Why does (Al,In)(As,Sb) have a miscibility gap when all four of its edges are ideal?

Question

I am describing an (Al,In)(As,Sb) film with ideal mixing on each sublattice. My Gibbs energy has no interaction parameter, so none of the edge systems (Al,In)As, (Al,In)Sb, Al(As,Sb) and In(As,Sb) can unmix. Yet the quaternary is supposed to have the spinodal

(RT)² = x(1−x)y(1−y) G_rec²,

where x is the In fraction on the cation sublattice, y the Sb fraction on the anion sublattice, and G_rec the Gibbs energy of the reciprocal reaction. What drives the unmixing, and why does it start at |G_rec|/(4R)? Is there a model small enough to solve by hand, including the compositions into which the film separates?

Answer

Two sites with two possible occupants each are enough. Separating into regions of different composition lets the reciprocal reaction advance, and below a certain temperature this gains more than the lost mixing entropy costs.

1. Two sites, four states

Take one formula unit: a cation site holding Al or In, and an anion site holding As or Sb. The premises are these.

• Within a homogeneous phase all sites are filled and are occupied independently. This is the ideal-sublattice approximation.
• Each of the four states carries the molar Gibbs energy of the corresponding pure compound, all in the same crystal structure.
• Temperature T and pressure are fixed, and atoms can redistribute on their own sublattice.
• There is no elastic or interface energy, so the Gibbs energy of a two-phase film is the amount-weighted sum over its phases.

Independence makes each probability p a product:

AlAs: (1−x)(1−y)
InAs: x(1−y)
AlSb: (1−x)y
InSb: xy

Per mole of formula units, G is the p-weighted mean of the four compound energies plus RT Σ p ln p, with R the gas constant. Collecting terms gives

G = G_AlAs + x(G_InAs − G_AlAs) + y(G_AlSb − G_AlAs) + xy G_rec + RT[f(x) + f(y)],   (1)

where f(x) = x ln x + (1−x) ln(1−x) and

G_rec = G_AlAs + G_InSb − G_AlSb − G_InAs.

This is the Gibbs energy of the reaction AlSb + InAs → AlAs + InSb. I take it to be independent of T and negative. The positive case follows by replacing y with 1−y, which exchanges the roles of As and Sb and reverses the sign of G_rec.

At fixed y, equation (1) is a linear function of x plus RT f(x), which is an ideal solution. The same holds at fixed x, so all four edges are ideal. The term xy G_rec contributes curvature when x and y change together.

2. Where the factor 4 comes from

At x = y = 1/2 each state has probability 1/4. Split this film into equal amounts with x = y = 1/2 + δ and x = y = 1/2 − δ. The amount of every element is unchanged. Averaged over both parts, however, AlAs and InSb now each have probability 1/4 + δ², while AlSb and InAs each have 1/4 − δ². The reaction has advanced by δ² per formula unit and changes G by δ² G_rec.

Since f″(1/2) = 4, the lost entropy costs 2RTδ² per sublattice to second order. The total change is

ΔG = (G_rec + 4RT) δ² + O(δ⁴).

The split therefore lowers G for small δ when T is below

T_c = |G_rec|/(4R).   (2)

3. The two modes

Put u = 2x − 1, v = 2y − 1 and J = −G_rec/4 = RT_c. Terms of G that are constant or linear in u and v have the same total before and after any split, because the elements are conserved. Dropping them leaves

g(u,v) = −Juv + RT[s(u) + s(v)],   (3)

s(u) = ½[(1+u) ln(1+u) + (1−u) ln(1−u)].

Here g(0,0) = 0, s′(u) = artanh u and s″(u) = 1/(1−u²).

On the diagonal u = v, which joins AlAs to InSb, the 2 × 2 matrix of second derivatives of g has RT/(1−u²) in both diagonal entries and −J in the other two. Its eigenvectors and eigenvalues are

δu = δv:   RT/(1−u²) − J,
δu = −δv:   RT/(1−u²) + J.

The second mode, which enriches a region in In and As together, has positive curvature at every temperature. The first enriches it in In and Sb together, and its curvature vanishes at the spinodal temperature

T_s = T_c (1 − u²).   (4)

4. The coexisting phases in closed form

Using −uv = ½(u−v)² − ½u² − ½v², rewrite (3) as

g = φ(u) + φ(v) + ½J(u−v)²,   with φ(u) = RT s(u) − ½Ju².

The last term of g cannot be negative. The global minima of g thus lie at u = v, with u at a global minimum of φ.

The condition φ′ = 0 reads RT artanh u = Ju. The ratio (artanh u)/u is even and rises monotonically from 1 to infinity as |u| goes from 0 to 1. For T ≥ T_c the single minimum is therefore u = 0. For T < T_c that point is a maximum of φ, and there are two equal minima u = ±m given by

T/T_c = m / artanh m.   (5)

A horizontal plane touches g at (m,m) and (−m,−m) and lies below it everywhere else. This is the common-tangent condition, so a film with x = y between these points separates at equilibrium into

x = y = (1 − m)/2, rich in AlAs,
x = y = (1 + m)/2, rich in InSb.

The shared tangent plane gives the two phases the same chemical potentials of all four compounds. A process gas in equilibrium with one phase is then in equilibrium with the other as well.

Expanding (5) for small m gives m² ≈ 3(1 − T/T_c), so the gap closes continuously at T_c. Inserting (5) into (3), with s(m) = m artanh m + ½ ln(1−m²), gives the change in G when the central composition separates:

ΔG = Jm² + RT ln(1 − m²).   (6)

5. Comparison with the general statement

At an arbitrary composition, equation (1) has the second derivatives

∂²G/∂x² = RT/[x(1−x)],
∂²G/∂y² = RT/[y(1−y)],
∂²G/∂x∂y = G_rec.

The first two are positive, so a curvature turns negative when the determinant does. Setting the determinant to zero gives your spinodal,

(RT)² = x(1−x)y(1−y) G_rec²,

or equivalently

T_s = T_c √[(1−u²)(1−v²)].   (7)

For u = v this is the two-mode result (4). It falls to zero on all four edges, and its maximum is T_c at x = y = 1/2, in agreement with (2). Above T_c the surface G is strictly convex over the whole composition square, so no composition unmixes.

The sign of G_rec drops out of the spinodal but sets the direction of zero curvature on it:

δy/δx = −sign(G_rec) √[y(1−y)/(x(1−x))].

6. Numbers

Assume G_rec = −30 kJ/mol as a model parameter. The following values belong to this model and are not measured properties of the alloy. Equation (2) gives T_c = 902 K, and equations (5) and (4) give, along the diagonal:

x = y     partner phase     coexistence     spinodal
0.6       0.4               890 K           866 K
0.7       0.3               852 K           758 K
0.8       0.2               781 K           577 K
0.9       0.1               657 K           325 K

Between the two temperatures of a row the homogeneous film is metastable: both curvatures are positive, but the two-phase state has lower G.

The metastable range shrinks to nothing at x = y = 1/2, where the coexistence curve and the spinodal, plotted along the diagonal for G_rec = −30 kJ/mol, share their maximum T_c = 902 K. A horizontal line below T_c, drawn here at 750 K, meets the outer curve at the two compositions into which the film separates and the inner curve at the limits of the unstable region.

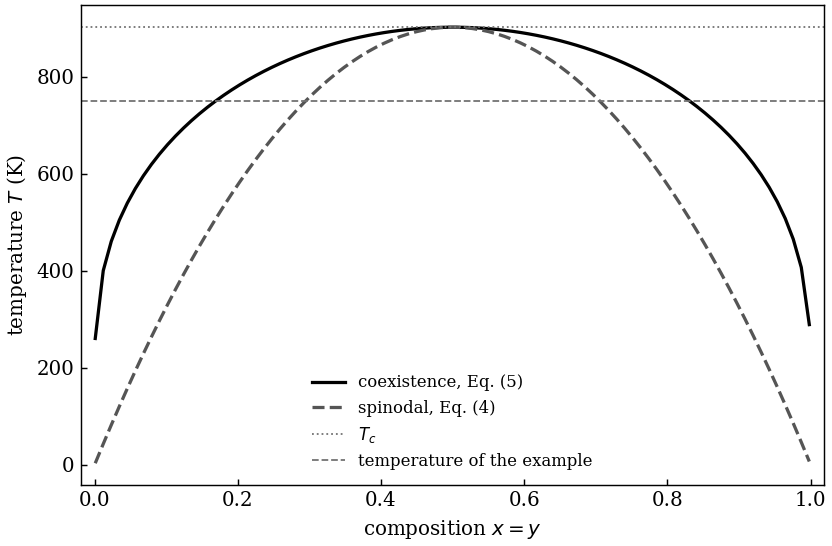

At T = 750 K the two curvatures of g at the centre are −1.26 kJ/mol and 13.7 kJ/mol. Equation (5) gives m = 0.662, so the central film separates into equal amounts with x = y = 0.169 and x = y = 0.831. The reaction contributes −3.28 kJ/mol and the lost entropy +2.98 kJ/mol, for a net change (6) of −0.308 kJ/mol. The unstable part of the diagonal runs from x = 0.295 to x = 0.705.

Off the diagonal, equation (7) gives T_s = 810 K for x = 0.3, y = 0.4, and T_s = 541 K for x = 0.1, y = 0.5. At 750 K the first film is unstable, while the second is stable against small composition fluctuations.